Dear colleague,

The Bessel-function current profile on your wafer assumes a constant area resistance ρ between film and electrolyte. Here is what changes when the kinetics are allowed to curve.

Take a film of uniform sheet resistance Rs on a disk of radius R, contacted all round its rim, below a thin electrolyte gap whose far side is an equipotential. Count the deposition current density i as positive, and let U(r) be the potential of that far side minus the film potential. Charge conservation and Ohm's law in the film give

∇²U = Rs i.

This step does not use the kinetics. The assumption enters next: with U = constant + ρi, the equation becomes ρ∇²i = Rs i. Its solution regular at the centre, with mean i_avg, is

j₀(s) = i/i_avg = (ξ/2) I₀(ξs)/I₁(ξ), where s = r/R and ξ = R√(Rs/ρ).

The centre-to-edge current ratio is therefore 1/I₀(ξ).

Now replace the straight line by Tafel kinetics in series with a gap of area resistance g:

U = constant + b ln(i/i_avg) + g i.

Let ρ be the slope dU/di at i_avg, so ρ = b/i_avg + g, and let β = b/(ρ i_avg) be the kinetic share of it. With j = i/i_avg and ∇² taken in the scaled radius s, expansion about j = 1 gives

∇²[(j − 1) − (β/2)(j − 1)² + …] = ξ²j.

Keep the total current fixed and write j = j₀ + c. For small ξ,

j₀ − 1 = (ξ²/4)(s² − 1/2) + O(ξ⁴),

so the quadratic term is of order ξ⁴, and so is c. The term ξ²c, the cross term and the cubic term are then of order ξ⁶. Since ∇²j₀ = ξ²j₀, what remains at order ξ⁴ is

∇²[c − (β/2)(j₀ − 1)²] = 0.

A radial solution regular at the centre makes the bracket a constant. Fixed total current requires c to average to zero over the disk, where (s² − 1/2)² averages to 1/12. Hence

c(s) = (βξ⁴/32)[(s² − 1/2)² − 1/12] + O(ξ⁶).

At the centre and at the edge alike, c = +βξ⁴/192; at s² = 1/2 it is −βξ⁴/384. The equal shifts cancel in the centre-to-edge ratio at order ξ⁴, so the curvature first alters that ratio at order ξ⁶ or later.

For your 300 mm wafer with 1 µm of copper, I use a model with these assumed parameters: film resistivity 2 × 10⁻⁸ Ω m, b = 50 mV, i_avg = 10 mA/cm² and g = 1 Ω cm². They give:

• Rs = 0.0200 Ω and ρ = 6 Ω cm²
• β = 0.833 and ξ² = 0.750
• linear profile: j₀ = 0.912 at the centre and 1.09 at the edge, a ratio of 0.836
• leading correction: +0.244 % of i_avg at both places, and −0.122 % at s² = 1/2

At the edge, the leading correction is 2.68 % of the excess current j₀ − 1 that the linear theory predicts. These sizes belong to the model; with your measured b, g and film resistivity, the same formula gives the leading correction for your cell.

The leading correction is equally positive at the centre and at the edge, and dips below zero in between, with its minimum at s² = 1/2. The plot shows c(s) as a percentage of i_avg, with the model's β = 0.833 and ξ² = 0.750 held fixed.

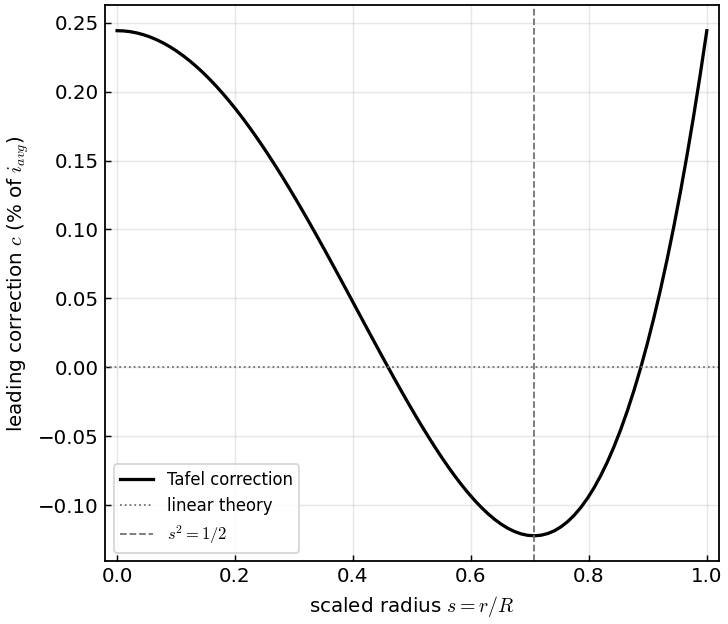

